You don't need the exact rate to choose between these approximations. The target is the slow dielectric relaxation rate of a dopant–vacancy pair in rock salt, with the vacancy confined to the two nearest cation shells. Only $w_4$ varies. The other jump rates keep rough 350 K values for Ca in NaCl: $w_1=214.5$ (within the first shell), $w_2=15.1$ (dopant exchange) and $w_3=1126\ \mathrm{s^{-1}}$ (first to second shell).

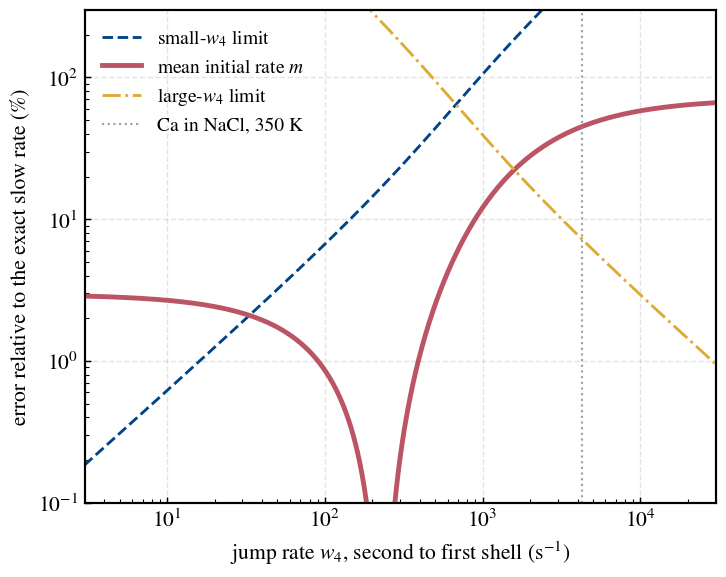

The candidates are:

- **Dashed blue:** $2w_4(2w_1+2w_2+w_3)/(w_1+w_2+w_3)$
- **Solid red:** $m=2w_4(w_1+w_2+w_3)/(w_3+w_4)$
- **Dash-dotted yellow:** $2w_1+2w_2+w_3$

**Decision.** Follow the lowest curve from left to right: blue, red, then yellow. All three formulas overestimate the slow rate, so the smallest of the three results is always the closest.

The notch in the red curve fits this. A plunge on a log plot of absolute error often marks a change of sign, but $m$ is a weighted mean of the slow and fast rates, so it can't fall below the slow one. It touches it at $w_4=w_1+w_2\approx230\ \mathrm{s^{-1}}$, where the fast mode has zero weight in the dipole decay.

**Number.** For your crystal, go up the dotted line to the lowest curve. Its formula gives $1585\ \mathrm{s^{-1}}$. Divide by one plus the error you read there (as a fraction), and you get about $1.5\times10^3\ \mathrm{s^{-1}}$.

**How safe is the choice?** From the dotted line back to the red–yellow crossing, $w_4$ falls by a factor of about 2.7. With $k_BT=0.030$ eV, that corresponds to a barrier increase of

$$k_BT\ln 2.7\approx0.03\ \text{eV}.$$

The barriers here are rough, so an error of that size is quite possible. Now read the height of that crossing: it is the best any of the three can do there. If that is too much for your purpose, solve the two-shell quadratic instead.